Wrong attempt, ending in the false value 4e²/h. A lead with one spin-degenerate mode touches a grounded superconducting wire. Take noninteracting electrons, energy-independent coupling, a gap far above all other energies, and at first T = 0. The differential conductance is

G = (2e²/h) Tr(r_he† r_he) at energy E = eV, (1)

where r_he is the electron-to-hole block of the unitary reflection matrix r and the trace runs over spin. A Majorana mode γ₁ of half-width Γ converts an electron into a hole with probability Γ²/(E² + Γ²). "Both spins resonate alike", so

Tr(r_he† r_he) = 2Γ²/(E² + Γ²), (2, wrong)

and G(0) = 4e²/h, as for a spin-degenerate Andreev resonance.

The symptom. Let γ₁ couple to spin ↑ alone. Spin ↓ is then decoupled, yet (2) converts it with certainty at E = 0.

The determinant also objects. For one channel at E = 0, particle–hole symmetry gives r the rows (a, b) and (b*, a*). Unitarity demands ab = 0 and |a|² + |b|² = 1, so det r = |a|² − |b|² is +1 (G = 0) or −1 (G = 2e²/h). Two resonant channels give (−1)² = +1, whereas one unsplit Majorana gives −1, as shown below.

The faulty line. Line (2) counts one Majorana twice. Since γ₁ = γ₁†, tunnelling with amplitudes w↑, w↓ is proportional to γ₁(χ − χ†), with χ = w↑ψ↑ + w↓ψ↓ built from the lead fields. One spin combination couples; the orthogonal one reflects normally. The 2 in (1) counts the transferred charge 2e, not spin.

The mended derivation. Include the far-end Majorana γ₂, uncoupled to the lead. The wire Hamiltonian H has rows (0, iε) and (−iε, 0), hence levels ±ε. The coupling matrix W has first row (w↑, w↓, −w↑*, −w↓*) and second row zero. With Γ = 2π(|w↑|² + |w↓|²), the Mahaux–Weidenmüller formula gives

r = 1 − 2πi W†(E − H + iπWW†)⁻¹W = 1 − 2iΓ uu†/(z + iΓ), (3)

where z = E − ε²/E and u is the unit vector along the first column of W†. Thus det r = (z − iΓ)/(z + iΓ). The electron and hole halves of u each have squared norm 1/2, so the trace in (1) is Γ²/(z² + Γ²):

G = (2e²/h) Γ²E²/[(E² − ε²)² + Γ²E²], E = eV. (4)

For ε = 0 this is (2e²/h)Γ²/[(eV)² + Γ²], with det r(0) = −1 and G(0) = 2e²/h. For ε ≠ 0, det r(0) = +1 and G(0) = 0; peaks of 2e²/h lie at eV = ±ε.

Temperature. Average (4) over E with weight 1/{4kT cosh²[(E − eV)/(2kT)]}. The two roots E(z) sum to z, so ∫Γ²/(z² + Γ²) dE = πΓ regardless of ε. For kT ≫ Γ, ε, therefore, G(0) ≈ (2e²/h)πΓ/(4kT).

The size of the error. Model a short InAs wire by the assumed values Γ = 0.02 meV and ε = 0.03 meV. The slip doubles (4), making the T = 0 peaks 4e²/h instead of 2e²/h. At 0.05 K the model gives, in units of e²/h:

V = 0: 0.178 with the slip, 0.0889 mended.
eV = ε: 2.96 with the slip, 1.48 mended.

Line (2) as written also omits the splitting: at T = 0 and V = 0 it predicts 4e²/h where this wire gives zero.

The plot below separates the two faults, showing G against bias at T = 0 for Γ = 0.02 meV. Counting the Majorana once lowers the zero-bias peak of line (2) from 4e²/h to 2e²/h, the curve of (4) with ε = 0. The splitting ε = 0.03 meV then replaces this peak by a zero at V = 0 and two peaks of 2e²/h at eV = ±ε.

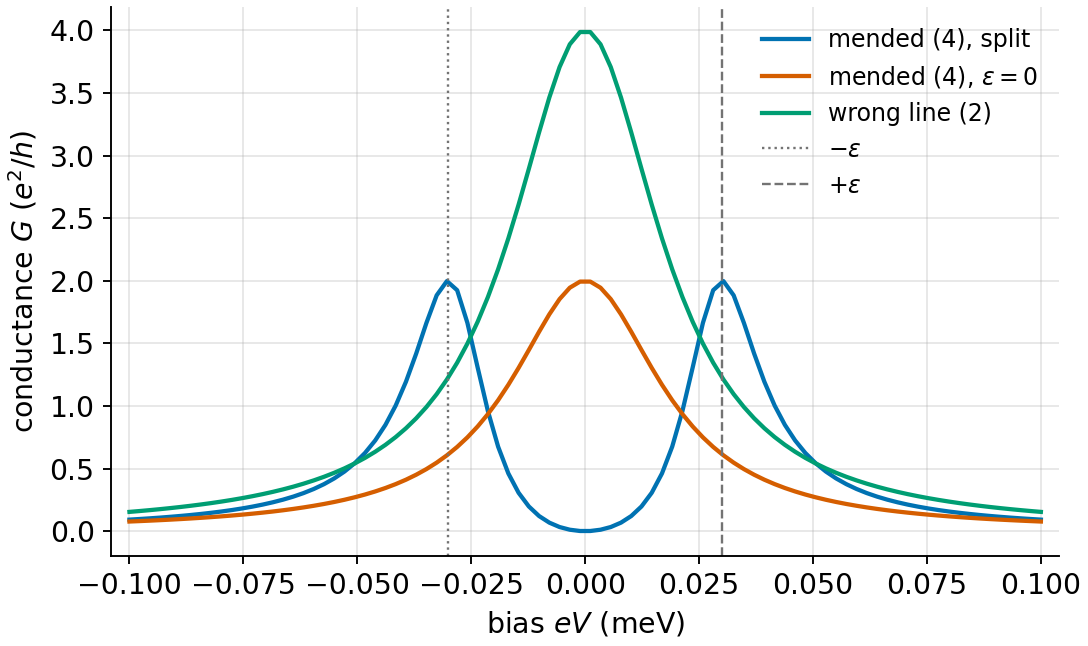

